Orbital excitation of a carrier in a harmonic conveyor

Problem

A carrier occupies the ground state of a harmonic dot of fixed angular frequency ω. The dot is moved along a prescribed path x₀(t) and brought to rest.

(a) Find the probability P that the carrier is left in an excited orbital.
(b) Evaluate P for motion at constant speed that starts and stops abruptly.
(c) Repeat the calculation with linear speed ramps, and find conditions that keep P below a set limit.
(d) Apply the results to a model of a Ge hole conveyor.

Premises and conventions

P1. One carrier moves along x in a parabolic band with constant effective mass m > 0. For a hole, energy is counted positive into the valence band. Its mass and the curvature of its confining potential are then positive, and the same equations serve for electrons and holes.

P2. The motion in the two transverse directions separates from the motion along x and does not depend on x₀. There is no spin-dependent term, no magnetic field, no disorder potential and no coupling to phonons or other carriers. The transverse and spin states therefore factor out and are dropped.

P3. The dot moves rigidly, with constant ω > 0:

H(t) = (p²/m + mω²[x − x₀(t)]²)/2, with p = −iħ ∂/∂x.   (1)

P4. The path is continuous, with x₀ = 0 for t ≤ 0 and x₀ = L for t ≥ t_f. The velocity u(t) = x₀′(t) may have a finite number of finite jumps and is continuously differentiable between them.

P5. At t = 0 the carrier is in the ground state of the dot at rest at x = 0.

A prime denotes a time derivative, a star the complex conjugate and a dagger the adjoint. "Excited" means found at a time t ≥ t_f in a level n ≥ 1 of the dot at rest at x = L.

Part (a). General path

Step 1. Move the origin with the dot.

Put y = x − x₀(t) and ψ(x, t) = φ(y, t). The chain rule gives

∂ψ/∂t = ∂φ/∂t − u ∂φ/∂y and ∂ψ/∂x = ∂φ/∂y.

The second relation shows that p = −iħ ∂/∂y is still the laboratory momentum. Insert both into iħ ∂ψ/∂t = Hψ and take the term in u to the right side, where it becomes iħu ∂φ/∂y = −upφ:

iħ ∂φ/∂t = (H₀ − up)φ, with H₀ = (p²/m + mω²y²)/2.   (2)

The path now enters through its velocity. For t < 0 and t > t_f we have u = 0, and the eigenstates of H₀ are the levels of the dot at rest at its initial and final positions, respectively. The required probabilities are thus the populations of the eigenstates of H₀ in φ.

Step 2. Introduce ladder operators.

Define the oscillator length and the ladder operators by

ℓ = √(ħ/(mω)), a = (y/ℓ + iℓp/ħ)/√2, a† = (y/ℓ − iℓp/ħ)/√2.   (3)

From [y, p] = iħ it follows that [a, a†] = 1. Multiplying out a†a and subtracting a from a† give

H₀ = ħω(a†a + 1/2) and p = iħ(a† − a)/(√2 ℓ).   (4)

The normalised eigenstates |n⟩ of H₀ have energies ħω(n + 1/2) and obey a|n⟩ = √n |n − 1⟩ and a†|n⟩ = √(n + 1) |n + 1⟩. Dividing (2) by iħ and using (4),

∂φ/∂t = [−iω(a†a + 1/2) − g(t)(a† − a)]φ, with g(t) = u(t)/(√2 ℓ).   (5)

The coupling g is real and has the dimension of a frequency.

Step 3. Write the equations for the amplitudes.

Expand the state with the free phases taken out:

φ(t) = Σₙ cₙ(t) exp[−i(n + 1/2)ωt] |n⟩.   (6)

By P5, c₀(0) = 1 and cₙ(0) = 0 for n ≥ 1. Insert (6) into (5) and project on ⟨n|. The derivative of the free phase cancels the term in a†a + 1/2. The operator a† feeds level n from level n − 1, whose free phase differs by the factor exp(iωt). The operator a feeds it from level n + 1, with the factor exp(−iωt). Hence

cₙ′ = −g exp(iωt) √n cₙ₋₁ + g exp(−iωt) √(n + 1) cₙ₊₁,

where the first term is absent for n = 0. Define the dimensionless function

β(t) = −∫₀ᵗ g(s) exp(iωs) ds.   (7)

Then β′ = −g exp(iωt) and, because g is real, β*′ = −g exp(−iωt). The amplitude equations become

cₙ′ = β′ √n cₙ₋₁ − β*′ √(n + 1) cₙ₊₁.   (8)

Step 4. Solve the amplitude equations.

Try

cₙ = C(t) βⁿ/√(n!), with C(0) = 1 and β⁰ = 1.   (9)

Since β(0) = 0, this meets the initial conditions. The left side of (8) is

cₙ′ = C′ βⁿ/√(n!) + C β′ n βⁿ⁻¹/√(n!).

The two terms on the right side are

β′ √n cₙ₋₁ = C β′ n βⁿ⁻¹/√(n!),

−β*′ √(n + 1) cₙ₊₁ = −C β β*′ βⁿ/√(n!).

The terms containing β′ cancel. What remains is the same condition for every n:

C′ = −β β*′ C.   (10)

The real part of β β*′ is (β β*′ + β* β′)/2 = (|β|²)′/2. Integrating (10) from 0 to t therefore gives C = exp(−|β|²/2 + iθ), with the real phase θ(t) = −∫₀ᵗ Im(β β*′) ds. Thus

cₙ(t) = exp(−|β|²/2 + iθ) βⁿ/√(n!).   (11)

Both β and θ are integrals of bounded functions, so the amplitudes stay continuous where u jumps. The solution is unique: H₀ − up is Hermitian, so the norm of the difference of two solutions is constant in time, and that norm is zero at t = 0.

Step 5. Read off the populations.

For t ≥ t_f the coupling vanishes and β keeps the value β(t_f). Define

J = ∫ x₀′(t) exp(iωt) dt, taken from 0 to t_f.   (12)

By (5) and (7), β(t_f) = −J/(√2 ℓ). Put A = |β(t_f)|² = |J|²/(2ℓ²). The squared modulus of (11) is the Poisson distribution

Pₙ = exp(−A) Aⁿ/n!.   (13)

The exponential series gives Σₙ Pₙ = exp(−A) exp(A) = 1, so the state is normalised. The excitation probability is 1 − P₀. With 1/ℓ² = mω/ħ, the answer to (a) is

P = 1 − exp(−A), A = (mω/(2ħ)) |∫ x₀′(t) exp(iωt) dt|².   (14)

No expansion in u or A was made, so (14) holds for any speed and distance under P1–P5. The excitation is set by the Fourier component of the dot velocity at the dot frequency, and it vanishes when that component vanishes.

Taylor's theorem gives exp(−A) = 1 − A + (A²/2) exp(−ξ) for some ξ between 0 and A. Therefore

A − A²/2 ≤ P ≤ A.   (15)

Shifting the summation index by one in Σₙ nPₙ gives A Σₙ Pₙ = A. So A is the mean number of quanta, and the mean energy left in the dot above its ground state is

ΔE = ħωA.   (16)

Step 6. Check against the classical motion.

A classical particle at X(t), starting at rest at the origin, obeys X″ = −ω²(X − x₀). Form the complex coordinate z = (X − x₀) + iX′/ω. Its derivative is

z′ = X′ − u − iω(X − x₀) = −iωz − u.

Multiply by exp(iωt) and integrate, using z(0) = 0:

z(t) = −exp(−iωt) ∫₀ᵗ u(s) exp(iωs) ds = √2 ℓ β(t) exp(−iωt).   (17)

The final classical energy is mX′²/2 + mω²(X − L)²/2 = mω²|z|²/2 = mω²ℓ²A = ħωA, in agreement with (16).

The wave packet follows this trajectory. Equation (11) gives √(n + 1) cₙ₊₁ = βcₙ, so that aφ = β exp(−iωt) φ. Taking the expectation value of a in (3) then yields ⟨y⟩ + i⟨p⟩/(mω) = z. After the dot has stopped, the centre of the packet oscillates about x = L with the amplitude

|z| = √2 ℓ √A.   (18)

Part (b). Abrupt start and stop

Step 7. Evaluate the Fourier integral.

Let u = v > 0 for 0 < t < T and u = 0 otherwise, so that t_f = T and L = vT. Then

J = v[exp(iωT) − 1]/(iω) = (2v/ω) exp(iωT/2) sin(ωT/2).   (19)

Its squared modulus is (4v²/ω²) sin²(ωT/2). Inserting this into (14) gives the answer to (b):

P = 1 − exp(−A), A = (2mv²/(ħω)) sin²(ωT/2).   (20)

At fixed v, the quantity A is periodic in T with the oscillator period 2π/ω. It vanishes at ωT = 2πk, with k a positive integer. Halfway between neighbouring zeros it reaches its maximum,

A_max = 2mv²/(ħω) = 2[v/(ωℓ)]².   (21)

This maximum does not depend on the distance L. It is fixed by the ratio of the conveyor speed to the speed ωℓ.

Step 8. Express the result through the acceleration.

Return to a general path. Let u jump by Δuⱼ at the times tⱼ, counting any jumps at 0 and t_f. Integrate (12) by parts on each interval between jumps. At tⱼ the two adjoining intervals together give the boundary term −Δuⱼ exp(iωtⱼ)/(iω). Since −1/i = i,

J = (i/ω) [Σⱼ Δuⱼ exp(iωtⱼ) + ∫ u′(t) exp(iωt) dt],   (22)

where the integral runs over the intervals between the jumps. A stretch of constant velocity adds nothing to the bracket.

The abrupt motion has a jump +v at t = 0 and a jump −v at t = T. Hence J = (iv/ω)[1 − exp(iωT)], which equals (19), and

A = (mv²/(2ħω)) |1 − exp(iωT)|².

The factor sin²(ωT/2) in (20) is thus the interference of the starting and stopping kicks. They cancel when a whole number of periods separates them. When they add in phase, ΔE = ħωA_max = 2mv², which is four times the kinetic energy mv²/2.

Step 9. Check the sudden limit.

Put v = L/T in (20):

A = (L²/(2ℓ²)) [sin(ωT/2)/(ωT/2)]².   (23)

For T → 0 at fixed L the bracket tends to 1, and P₀ tends to exp[−L²/(2ℓ²)]. An instantaneous shift leaves the wave function unchanged, so P₀ must also equal the squared overlap of two ground states a distance L apart. Completing the square, x² + (x − L)² = 2(x − L/2)² + L²/2, gives for the integral over all x

(1/(√π ℓ)) ∫ exp[−(x² + (x − L)²)/(2ℓ²)] dx = exp[−L²/(4ℓ²)].

Its square is exp[−L²/(2ℓ²)], as required.

Part (c). Linear ramps and limits on the excitation

Step 10. Evaluate the ramped motion.

Choose a ramp time τ with 0 < τ ≤ T. Let u rise linearly from 0 to v between t = 0 and τ, stay at v until t = T, and fall linearly to 0 at t_f = T + τ. The distance is vτ/2 + v(T − τ) + vτ/2 = vT, the same as in part (b).

The velocity has no jumps. The acceleration is +v/τ on the first ramp and −v/τ on the second, which begins a time T later. Equation (22) gives

J = (iv/ω) [1 − exp(iωT)] [exp(iωτ) − 1]/(iωτ).

This is the abrupt value of J multiplied by exp(iωτ/2) sin(ωτ/2)/(ωτ/2). Therefore

A_ramp = A_max sin²(ωT/2) [sin(ωτ/2)/(ωτ/2)]².   (24)

For τ → 0 this returns to (20). Since |sin q| ≤ |q| for real q, the ramps cannot raise A above the abrupt value at the same v and T. Replacing both squared sines by 1 gives a bound that is independent of T:

A_ramp ≤ 4A_max/(ωτ)² = 8mv²/(ħω³τ²).   (25)

Step 11. Impose a limit on P.

Require P ≤ P_lim, with 0 < P_lim < 1. Because P increases with A, this is equivalent to A ≤ A_lim = −ln(1 − P_lim).

For abrupt motion the requirement is met at every T when A_max ≤ A_lim, and it is violated at the maxima otherwise. By (21), the necessary and sufficient condition for meeting it at every T is

v ≤ v_lim = ωℓ√(A_lim/2).   (26)

For ramped motion at a given v, the bound (25) shows that a sufficient condition, valid for every T ≥ τ, is

τ ≥ τ_lim = (2/ω) √(A_max/A_lim).   (27)

Step 12. Find the dependence on the mass.

At fixed ω and a fixed path, (14) makes A proportional to m. At fixed dot size ℓ, the frequency is ω = ħ/(mℓ²), and (21) and (25) become

A_max = 2(mvℓ/ħ)² and A_ramp ≤ 8m⁴v²ℓ⁶/(ħ⁴τ²).   (28)

In a dot of given size moved at a given speed, a lighter carrier thus has a smaller abrupt maximum, in proportion to m², and a smaller ramp bound, in proportion to m⁴.

Part (d). Numerical illustration: a model Ge hole conveyor

Model a hole in a Ge quantum well by P1–P5, with an assumed light in-plane mass m = 0.05 mₑ, where mₑ is the free-electron mass, and an assumed orbital spacing ħω = 1 meV. The values below belong to this model. The dot is to be carried over L = 1000 nm at v = 250 m/s, and the limit is set at P_lim = 1 × 10⁻⁶.

Scales. The dot frequency is ω = 1.52 × 10¹² s⁻¹, and the period is 2π/ω = 4.14 ps. Equation (3) gives ℓ = 39.0 nm, so that ωℓ = 5.93 × 10⁴ m/s. The travel time is T = L/v = 4 ns.

Abrupt motion. Equation (21) gives A_max = 3.55 × 10⁻⁵. The trip lasts ωT/(2π) = 967.196 periods, so sin²(ωT/2) = 0.333. From (20),

A = 1.18 × 10⁻⁵ and P = 1.18 × 10⁻⁵.

By (15), P differs from A by at most A²/2 = 7.0 × 10⁻¹¹. The mean energy left behind is ΔE = 1.18 × 10⁻⁸ eV by (16), and the packet oscillates with an amplitude of 0.190 nm by (18).

This P exceeds P_lim. Shortening T by 0.809 ps at the same speed would reach the nearest zero of (20). To meet the limit at every T without ramps, (26) requires a speed of at most v_lim = 41.9 m/s. By (28), a model carrier with four times the mass in a dot of the same ℓ would have a maximum sixteen times as large at the original speed, A_max = 5.69 × 10⁻⁴.

Ramped motion. At v = 250 m/s, (27) gives τ_lim = 7.85 ps. Take ramps of τ = 100 ps, which is longer than τ_lim and shorter than T. They lengthen the trip by 2.5 % and multiply A by [sin(ωτ/2)/(ωτ/2)]² = 4.97 × 10⁻⁵. Equations (24) and (14) then give

P = 5.88 × 10⁻¹⁰.

By (15) and (25), the excitation probability of the model hole with these ramps is at most 6.16 × 10⁻⁹ for every T ≥ τ, which is below P_lim.

The exact result (24) is compared below with the bound (25), both in units of A_lim, for the model hole at v = 250 m/s and ramp times near τ_lim. Equation (24), drawn for the trip with T = 4 ns and for the worst case sin²(ωT/2) = 1, vanishes whenever τ is a whole multiple of the period of 4.14 ps, and the worst case touches the bound halfway between these zeros. The bound falls to A_lim at τ_lim = 7.85 ps, so every longer ramp meets the limit; some shorter ramps meet it too, because (27) is sufficient but not necessary.

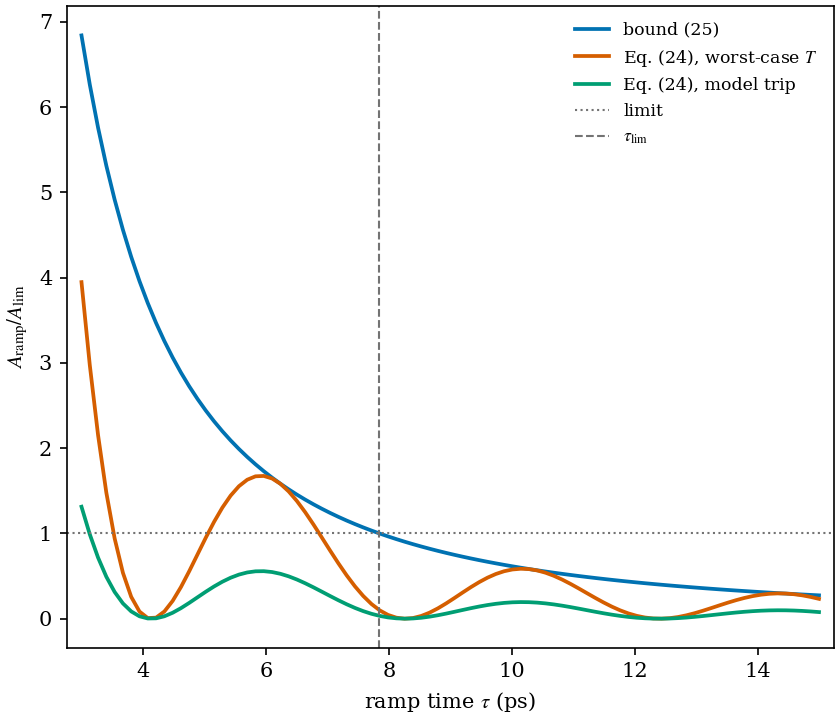

